\section{Trigonal warping and the Lifshitz energy in Bernal stacking}

\subsection*{Model and conventions}

A Bernal bilayer has sites $A_1,B_1$ in the lower layer and $A_2,B_2$ in the upper one, with $A_2$ directly above $B_1$. Spin, on-site energies and all hoppings other than three are set to zero. The three matrix elements are $-\gamma_0$ along in-plane bonds, $+\gamma_1$ between $B_1$ and $A_2$, and $-\gamma_3$ between neighbouring $A_1$ and $B_2$. Here $\gamma_0,\gamma_1>0$, while $\gamma_3$ may have either sign. With lattice constant $a$ and one $A\to B$ bond along $+y$, the in-plane phase sum is
\begin{equation}
f(\mathbf k)=e^{ik_ya/\sqrt3}+2e^{-ik_ya/(2\sqrt3)}\cos(k_xa/2).
\label{eq:f}
\end{equation}
The $A_1$--$B_2$ displacements are opposite to the in-plane bonds, so their phase sum is $f^*$. The valleys $\xi=\pm1$ are centred at $\mathbf K_\xi=\xi(4\pi/3a,0)$. With $\mathbf p=\hbar(\mathbf k-\mathbf K_\xi)$, expansion of \eqref{eq:f} to first order gives
\begin{equation}
f\simeq-\frac{\sqrt3\,a}{2\hbar}\,\pi^\dagger,\qquad \pi=\xi p_x+ip_y .
\label{eq:pi}
\end{equation}
The in-plane element is therefore $v\pi^\dagger$ and the skew element is $v_3\pi$, with $v=\sqrt3a\gamma_0/2\hbar$ and $v_3=\sqrt3a\gamma_3/2\hbar$.

For $|E|\ll\gamma_1$ and $vp\ll\gamma_1$, the energy is dropped from the amplitude equation at $A_2$, which gives $\psi_{B_1}=-v\pi^\dagger\psi_{B_2}/\gamma_1$. Inserting this into the equation at $A_1$ yields $E\psi_{A_1}=h\,\psi_{B_2}$ with
\begin{equation}
h=-\frac{(\pi^\dagger)^2}{2m}+v_3\pi,\qquad m=\frac{\gamma_1}{2v^2}.
\label{eq:h}
\end{equation}
The equations at $B_1$ and $B_2$ give the conjugate relation, so $E=\pm|h|$. At $E=0$ nothing has been dropped, and the zeros of $h$ are also the zero-energy points of the four-band matrix.

The question is where the Dirac points of valley $\xi=-1$ lie when $v_3>0$.

\subsection*{A wrong attempt}

\textbf{The following argument is wrong, and so is its answer.} Write the momentum in polar form, $\mathbf p=p(\cos\theta,\sin\theta)$, and set
\begin{equation}
\pi=pe^{i\theta}.
\label{eq:bad}
\end{equation}
Then $h=0$ requires $p=0$ or
\begin{equation}
v_3\,e^{3i\theta}=\frac{p}{2m}.
\label{eq:badzero}
\end{equation}
The satellites would lie at $p_s=2mv_3=\gamma_1v_3/v^2$ in the directions
\begin{equation}
\theta=0,\ \pm\frac{2\pi}{3}\qquad\text{(wrong for }\xi=-1\text{)}.
\label{eq:badanswer}
\end{equation}
One satellite would thus sit on the ray from $\mathbf K_-$ towards the zone centre, with a saddle point halfway to it.

\subsection*{The symptom}

The hoppings are real, so $H(-\mathbf k)=H(\mathbf k)^*$. Since $\mathbf K_-=-\mathbf K_+$, the energies satisfy
\begin{equation}
E_-(\mathbf p)=E_+(-\mathbf p).
\label{eq:tr}
\end{equation}
The satellites of one valley are the negatives of those of the other. The attempt assigns the directions \eqref{eq:badanswer} to both valleys, yet this set of three directions changes under $\theta\to\theta+\pi$. It contradicts \eqref{eq:tr}.

Substitution confirms the failure. At $\mathbf p=(p_s,0)$ in valley $\xi=-1$, definition \eqref{eq:pi} gives $\pi=\pi^\dagger=-p_s$, hence
\begin{equation}
h=-\frac{p_s^2}{2m}-v_3p_s=-4mv_3^2\neq0 .
\label{eq:residual}
\end{equation}

\subsection*{The faulty line}

The faulty line is \eqref{eq:bad}, which holds for $\xi=+1$. In both valleys the definition gives
\begin{equation}
\pi=\xi p\,e^{i\xi\theta}.
\label{eq:good}
\end{equation}
The lengths $p_s$ and $p_s/2$ survive the slip because they do not depend on the phase of $\pi$. A check of magnitudes alone therefore does not reveal it.

\subsection*{The mended derivation}

Let $v_3\ne0$ have either sign, and define $\sigma=\xi\,\mathrm{sgn}(v_3)=\xi\,\mathrm{sgn}(\gamma_3)$. Inserting \eqref{eq:good} into \eqref{eq:h} and completing the square gives
\begin{equation}
|h|^2=\left(|v_3|p-\frac{p^2}{2m}\right)^2+\frac{|v_3|p^3}{m}\,(1-\sigma\cos3\theta).
\label{eq:square}
\end{equation}
Both terms are non-negative. The zeros are the central point $p=0$ and three satellites with
\begin{equation}
p_s=\frac{\gamma_1|v_3|}{v^2},\qquad \cos3\theta=\sigma .
\label{eq:sat}
\end{equation}
For $\xi=-1$ and $v_3>0$ the directions are $\theta=\pi,\pm\pi/3$. One satellite lies on the ray from $\mathbf K_-$ away from the zone centre. Reversing either the valley or the sign of $\gamma_3$ turns the pattern by $\pi/3$; reversing both restores it.

\paragraph{Lifshitz energy.} Stationary points with $p>0$ need $\sin3\theta=0$. On the rays $\cos3\theta=-\sigma$, $|h|=|v_3|p+p^2/2m$ rises steadily. On the rays $\cos3\theta=\sigma$, $|h|$ has a maximum in $p$ at $p_s/2=m|v_3|$, which is a minimum in $\theta$. These three saddle points have the energy
\begin{equation}
E_L=\frac{mv_3^2}{2}=\frac{\gamma_1}{4}\left(\frac{v_3}{v}\right)^2 .
\label{eq:EL}
\end{equation}
On the circle $p=p_s/2$, \eqref{eq:square} gives $|h|\ge E_L$. Beyond it, the rays $\cos3\theta=-\sigma$ have $|h|\ge3E_L$. For $0<|E|<E_L$ these lines separate four pockets, one around each Dirac point. Along the straight path from the centre to each satellite $|h|\le E_L$, so at $E_L$ the four pockets join.

\paragraph{Windings.} Let $w$ be the number of turns of $\arg h$ on a counterclockwise loop in the $(p_x,p_y)$ plane. Near the centre $h\simeq v_3\pi$, so $w=\xi$. For $p>p_s$ the quadratic term is the larger one, so a loop around all four points has $w=-2\xi$. A rotation by $2\pi/3$ multiplies $h$ by a constant phase, so the satellites have equal windings:
\begin{equation}
w_s=\frac{-2\xi-\xi}{3}=-\xi,\qquad \xi+3(-\xi)=-2\xi .
\label{eq:wind}
\end{equation}
The total has magnitude 2 in each valley.

\subsection*{Size of the error}

Take a model bilayer with assumed parameters $v_3/v=0.1$, $\gamma_1=0.4$ eV and $\hbar v=0.65$ eV\,nm. Then
\begin{equation}
E_L=1\ \text{meV},\qquad \frac{p_s}{\hbar}=0.0615\ \text{nm}^{-1}.
\label{eq:numbers}
\end{equation}
By \eqref{eq:residual} and \eqref{eq:EL}, the energy at each falsely placed Dirac point is not zero but
\begin{equation}
|h|=4mv_3^2=8E_L=8\ \text{meV}.
\label{eq:size}
\end{equation}
The four-band matrix gives 7.92 meV at the same momentum. The false saddle points, at $p_s/2$ on the same rays, have energy $3E_L=3$ meV instead of $E_L$. Each false satellite is turned by $\pi/3$ from its nearest true ones on a circle of radius $p_s$, so its distance from them is $p_s$ itself.

The momentum $p_x$, measured from the valley centre, is varied along the line $p_y=0$ in the plot of $|h|$ for both valleys, with $v_3/v=0.1$, $\gamma_1=0.4$ eV and $\hbar v=0.65$ eV\,nm held fixed. The curve for $\xi=-1$ vanishes at the centre and at $p_x=-p_s$, with a maximum of height $E_L$ between them, but reaches 8 meV at the false satellite $p_x=p_s$. The curve for $\xi=+1$ is its mirror image and has its zero there, which is the zero that the wrong attempt assigned to $\xi=-1$.

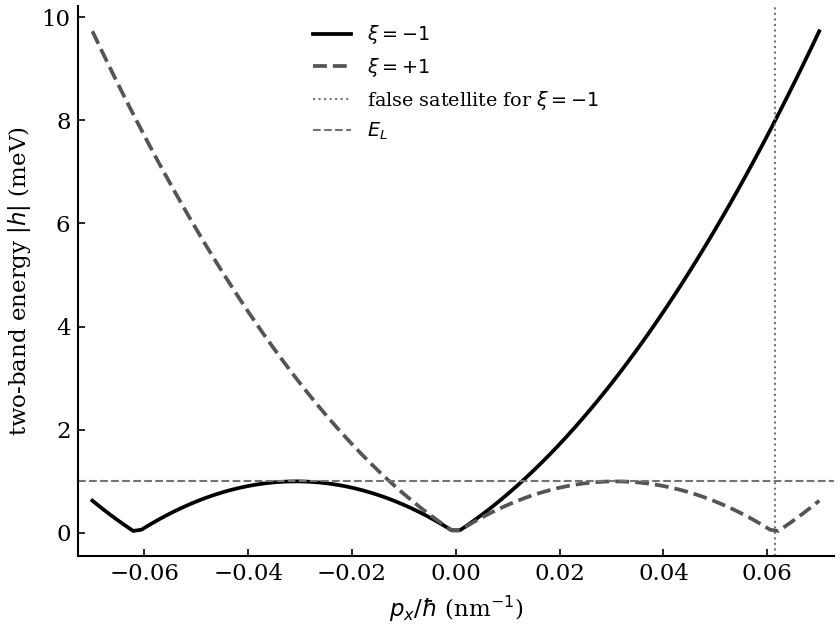

\subsection*{From the bilayer to graphite}

In Bernal graphite with the same three hoppings, each layer couples in the same way to the layers above and below. For layer spacing $d$, the Bloch sum multiplies both interlayer elements by
\begin{equation}
G(k_z)=e^{ik_zd}+e^{-ik_zd}=2\cos k_zd ,
\label{eq:G}
\end{equation}
while $v$ is unchanged. For $|k_z|d<\pi/2$, where $G>0$, the replacements $\gamma_1\to G\gamma_1$ and $v_3\to Gv_3$ in \eqref{eq:sat} and \eqref{eq:EL} give
\begin{equation}
p_s(k_z)=G^2\,\frac{\gamma_1|v_3|}{v^2},\qquad
E_L(k_z)=G^3\,\frac{\gamma_1}{4}\left(\frac{v_3}{v}\right)^2 .
\label{eq:graphite}
\end{equation}
The two-band conditions now read $|E|,\,vp\ll G\gamma_1$. The orientation $\cos3\theta=\sigma$ does not depend on $k_z$ in this range. At $k_z=0$, $G=2$ and the model parameters give $E_L=8$ meV. The misplaced satellites then have the two-band energy $8E_L(0)=64$ meV.